Large-order behaviour from the instanton: the one-site model

Problem

A single site carries an N-component real variable φ with action S = φ²/2 + g(φ²)²/24. For g ≥ 0 its partition function is

Z(g) = (2π)^(−N/2) ∫ d^Nφ e^(−S),

with formal power series Σ Zₖ g^k. A series has the Lipatov form if its coefficients obey fₖ ≃ C(−a)^k k! k^b, where ≃ means that the ratio of the two sides tends to 1.

(a) Find Zₖ, a and b.
(b) For N = 1, recover Zₖ from the cut at g < 0.
(c) Recover a, b and C from the instanton.
(d) Tabulate six orders for N = 1.
(e) Compare with φ⁴ field theory in d = 4, 4 − ε and 3 dimensions.
(f) Test the Lipatov form at sixth order on a one-site series with the a and b of the N = 1 ε series.

Solution

(a) Coefficients

Expand in g and use the Gaussian moments ⟨(φ²)^j⟩ = 2^j Γ(j + N/2)/Γ(N/2):

Zₖ = (−1/6)^k Γ(2k + N/2)/[k! Γ(N/2)].

The duplication formula turns this into

Zₖ = C(−2/3)^k Γ(k + N/4) Γ(k + N/4 + 1/2)/k!,  (1)

with C = 2^(N/2−1)/[√π Γ(N/2)]. Since Γ(k + s) ≃ k! k^(s−1) for k → ∞,

Zₖ ≃ C(−2/3)^k k! k^((N−3)/2).  (2)

Thus a = 2/3 and b = (N − 3)/2, and the radius of convergence is zero.

(b) Dispersion relation

For N = 1, put φ = √(12/g) sinh(θ/4) and z = 3/(4g). Then S = z(cosh θ − 1), and

Z(g) = √(2z/π) e^z K(z).

Here K, and I below, are the modified Bessel functions of order 1/4. This Z is analytic in the g plane cut along the negative axis, tends to 1 as g → 0 and falls as |g|^(−1/4) at infinity.

On the upper edge of the cut, g = −t + i0 with t > 0, so z = y e^(−iπ) with y = 3/(4t). The continuation formula K(y e^(−iπ)) = e^(iπ/4) K(y) + iπ I(y) gives

D(t) = −Im Z(−t + i0) = √(y/π) e^(−y) K(y).  (3)

Cauchy's theorem, with the contour wrapped around the cut, yields Z(g) = (1/π) ∫₀^∞ D(t) dt/(t + g). Expanding in g,

Zₖ = [(−1)^k/π] ∫₀^∞ D(t) t^(−k−1) dt.  (4)

Insert (3) and use

∫₀^∞ y^(k−1/2) e^(−y) K(y) dy = √π Γ(k + 1/4) Γ(k + 3/4)/[2^(k+1/2) k!].

The result is (1) with N = 1, at every order k.

Now take any series whose coefficients are moments of the form (4), with D(t) ≃ πC(A/t)^p e^(−A/t) for t → 0. At large k the integrand peaks near t = A/k, so this limiting form controls the integral:

fₖ ≃ C(−1/A)^k Γ(k + p) ≃ C(−1/A)^k k! k^(p−1).  (5)

Hence a = 1/A and b = p − 1.

(c) Instanton and zero modes

At g = −t the action is stationary on the sphere φ² = 6/t, where S = 3/(2t). The radial second derivative is −2. The N − 1 directions along the sphere are zero modes; integrating over them gives the area 2π^(N/2) (6/t)^((N−1)/2)/Γ(N/2), which for N = 1 counts two points.

The radial steepest-descent path follows the real axis up to the saddle and there turns into the lower half plane. The imaginary part therefore receives half a Gaussian integral, √π/2. Multiplying this by the area, by e^(−S) and by (2π)^(−N/2) gives

D(t) ≃ πC [3/(2t)]^((N−1)/2) e^(−3/(2t)).

With A = 3/2 and p = (N − 1)/2, equation (5) reproduces (2), including C.

The saddle amplitude is proportional to t^(−1/2). Each zero mode supplies one such factor, and so does each field inserted in the integrand. For n₀ zero modes and n inserted fields,

p = (n₀ + n)/2.  (6)

As a check, inserting (φ²)² multiplies Zₖ by 4(2k + N/2)(2k + N/2 + 1) ≃ 16k². This raises b by 2, as (6) requires for n = 4.

(d) Numbers for N = 1

Here C = 1/(π√2) = 0.2251, and the instanton gives Lₖ = C(−2/3)^k (k − 1)!. By (1) and Stirling's series,

Zₖ/Lₖ = Γ(k + 1/4) Γ(k + 3/4)/[k!(k − 1)!] = 1 − 3/(16k) + O(1/k²).

k | Zₖ | Lₖ | Zₖ/Lₖ
1 | −0.1250 | −0.1501 | 0.833
2 | 0.09115 | 0.1000 | 0.911
3 | −0.1253 | −0.1334 | 0.940
4 | 0.2546 | 0.2668 | 0.954
5 | −0.6852 | −0.7114 | 0.963
6 | 2.298 | 2.371 | 0.969

(e) Field theory

Take S = ∫ d^dx [(∇φ)²/2 + m²φ²/2 + g(φ²)²/24], and let β be the derivative of the renormalised coupling with respect to the logarithm of the mass scale. The premises are:

1. High orders obey (4), with the cut at small coupling dominated by the instanton of lowest action.
2. The renormalised non-zero modes and any integral over the instanton size give a finite factor independent of g.
3. The cut of β is the scale derivative of the cut of the four-point vertex.

In the limiting form of D(t), the substitution t → t + ct² with constant c turns A/t into A/t − Ac + O(t), which multiplies C by e^(Ac) and changes neither a nor b.

Four dimensions, m = 0. Along a fixed direction in component space, the field equation at g = −t is −∇²φ = tφ³/6. For any size ρ it is solved by

φ = √(48/t) ρ/(ρ² + x²).

The field equation implies ∫(∇φ)² = (t/6)∫φ⁴, so

S = (t/24) ∫ d⁴x φ⁴ = (t/24)(48/t)²(π²/6) = 16π²/t.

In the coupling u = g/(16π²) this means A = 1. Four translations, one dilatation and N − 1 rotations give n₀ = N + 4; with n = 4, equation (6) gives p = (N + 8)/2. The scale derivative acts as β(u) d/du. Differentiating e^(−1/|u|) supplies u^(−2), which β ∝ u² cancels, so p is unchanged. The coefficient of u^k therefore grows as

βₖ ∝ (−1)^k k! k^(3+N/2).  (7)

Dimension 4 − ε. Take β = −εu + (N + 8)u²/3 + …, with the one-loop coefficient as given and ε-independent higher coefficients obeying (7). The fixed point is u* = 3ε/(N + 8) + O(ε²), so in the variable ε the constant A is (N + 8)/3. A small imaginary part δβ moves the zero by −δβ/β′(u*), and β′(u*) = ε + O(ε²) raises p by one. The coefficient of ε^k in u* grows as

u*ₖ ∝ k! [−3/(N + 8)]^k k^(4+N/2).  (8)

Three dimensions, m = 1. Writing φ = √(6/t) h gives −∇²h + h = h³ and S = 3J/(2t), with J = ∫h⁴. In the coupling v = (N + 8)g/(48π), therefore, a = 32π/[(N + 8)J]. By the variational principle for the lowest-action solution, J is the minimum of {∫[(∇h)² + h²]}²/∫h⁴. The trial function e^(−κr) gives 8π(1 + κ²)²/κ³, which is least at κ = √3. Hence J ≤ 128π/(3√3), and

a ≥ 0.1443 × 9/(N + 8).

The mass removes the dilatation mode, so n₀ = N + 2 and the vertex has p = (N + 6)/2. Now β ∝ v at small v, so the scale derivative raises p by one, and β again has b = 3 + N/2.

(f) Sixth order

A six-loop calculation gives u* through ε⁶. For N = 1, equation (8) has a = 1/3 and b = 9/2. By (2), a one-site model with 12 components and g = ε/2 has the same a and b. Its coefficients in ε follow from (1), with C taken for 12 components:

Wₖ = C(−1/3)^k Γ(k + 3) Γ(k + 7/2)/k!.

Dividing Wₖ by each of the two limiting forms in (5) gives:

k | Wₖ/[C(−1/3)^k k! k^(9/2)] | Wₖ/[C(−1/3)^k Γ(k + 11/2)]
6 | 2.923 | 0.561
100 | 1.076 | 0.952

Both ratios tend to 1, yet at sixth order the first exceeds 2 and the second lies below 2/3. These numbers belong to the model. They show that the instanton's a and b fix the growth as k → ∞ without fixing the coefficient at the order where a six-loop series ends.

How high must the order be before either limiting form becomes accurate? The plot follows both ratios against k on logarithmic axes, for the one-site model with a = 1/3 and b = 9/2. They approach 1 slowly and from opposite sides: at k = 100 the first is still 7.6% above it and the second 4.8% below.

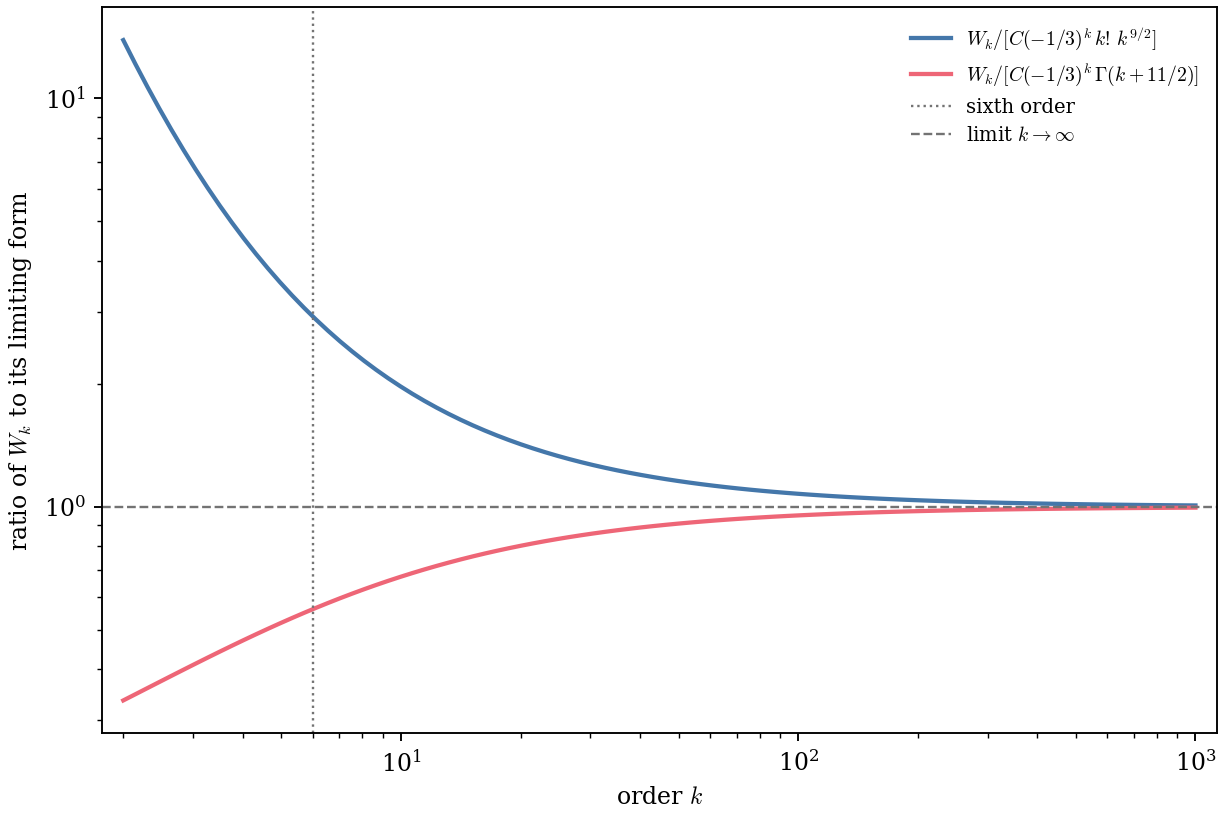

